FREEZING LAW WITH CONDUCTION AND INTERFACE KINETICS

Statement

A silicon splat freezes from a copper plate inward. The solid has thickness s at time t, with s = 0 at t = 0. With ΔT = Tm − Tw,

(L/K) s²/2 + s/m = ΔT t.

Tm is the melting temperature, Tw the temperature of the solid's cold face, L the latent heat per volume of solid, K the conductivity of the solid and m the kinetic coefficient.

Premises: heat flows in one dimension; the solid stores no sensible heat; the melt delivers no heat to the front; the front, at temperature Ti, advances at V = ds/dt = m(Tm − Ti); L, K, m, Tm and Tw are constant.

Inverse problem

The following readings are made for this exercise and rounded as data are.

Reading 1: s₁ = 1000 nm, t₁ = 360 ns
Reading 2: s₂ = 10000 nm, t₂ = 12420 ns
Reading 3: s₃ = 5000 nm, t₃ = 3780 ns

Their errors are independent, with standard errors σs = 20 nm and σt = 10 ns. The cold face is held at ΔT = 800 K below Tm, and L = 4 × 10⁹ J/m³ is an assumed value. Find K and m from readings 1 and 2, and test the law with reading 3.

Answer

A = (t₂/s₂ − t₁/s₁)/(s₂ − s₁), B = t₁/s₁ − A s₁
K = L/(2ΔT A) = 25.5 ± 0.4 W/(m K)
m = 1/(BΔT) = 0.477 ± 0.027 cm/(s K)

These are parameters of the model for the assumed L. The ± values are standard errors from the readings, with L and ΔT held fixed.

Proof of the law

Conduction through the solid carries away the latent heat:

K(Ti − Tw)/s = L V.

The attachment law gives Ti = Tm − V/m. Substitution yields

(L s/K + 1/m) ds/dt = ΔT,

and integration from s = 0 at t = 0 gives the stated law. Division by sΔT turns it into a straight line,

t/s = A s + B, with A = L/(2ΔT K) and B = 1/(mΔT).

Two readings fix its slope and intercept, hence K and m.

Propagation of errors

Differentiating t = A s² + B s gives 1/V = 2(A s) + B. To first order, a thickness error δs therefore acts like a time error −δs/V. Each reading has the effective time error

wᵢ = √[σt² + (σs/Vᵢ)²].

Differentiating A and B with respect to t₁ and t₂ gives

σA = √[(w₁/s₁)² + (w₂/s₂)²]/(s₂ − s₁)
σB = √[(s₂w₁/s₁)² + (s₁w₂/s₂)²]/(s₂ − s₁).

Since K ∝ 1/A and m ∝ 1/B, σK/K = σA/A and σm/m = σB/B. These are 1.6 % and 5.8 %: the readings fix K more tightly than m.

A small relative error in L passes unchanged to K and leaves m unaffected. One in ΔT passes to both with reversed sign.

Test with the third reading

The fitted line predicts t = A s₃² + B s₃ = 3760 ns. The residual r = t₃ − A s₃² − B s₃ is 20 ns. Inserting A and B shows that t₁ and t₂ enter r with the factors −c₁ and −c₂, where

c₁ = s₃(s₂ − s₃)/[s₁(s₂ − s₁)]
c₂ = s₃(s₃ − s₁)/[s₂(s₂ − s₁)].

Hence σr = √(w₃² + c₁²w₁² + c₂²w₂²) = 47 ns. The residual is smaller than σr, so reading 3 is consistent with the law.

Reading 3 lies close to the straight line through readings 1 and 2 when t/s is plotted against s, at the fixed ΔT = 800 K. The lower line keeps the fitted A but leaves out the interface kinetics (m → ∞); the constant gap between the lines is B = 0.262 ns/nm.

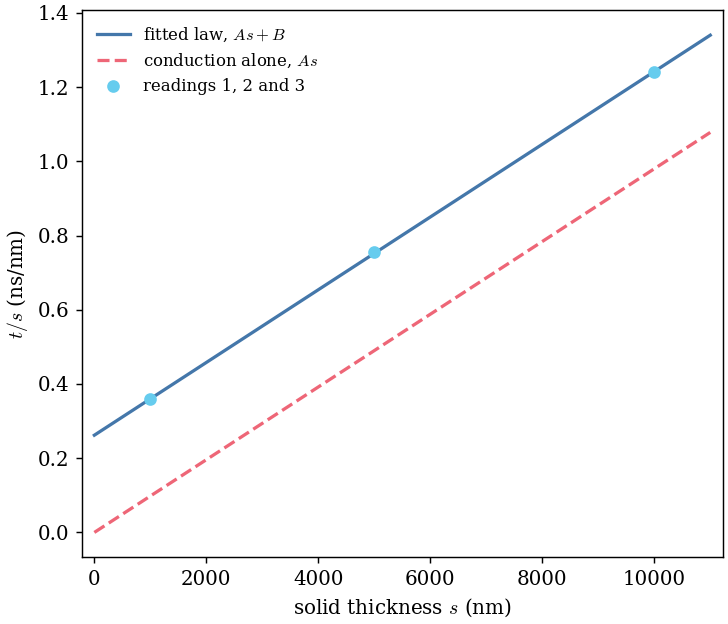

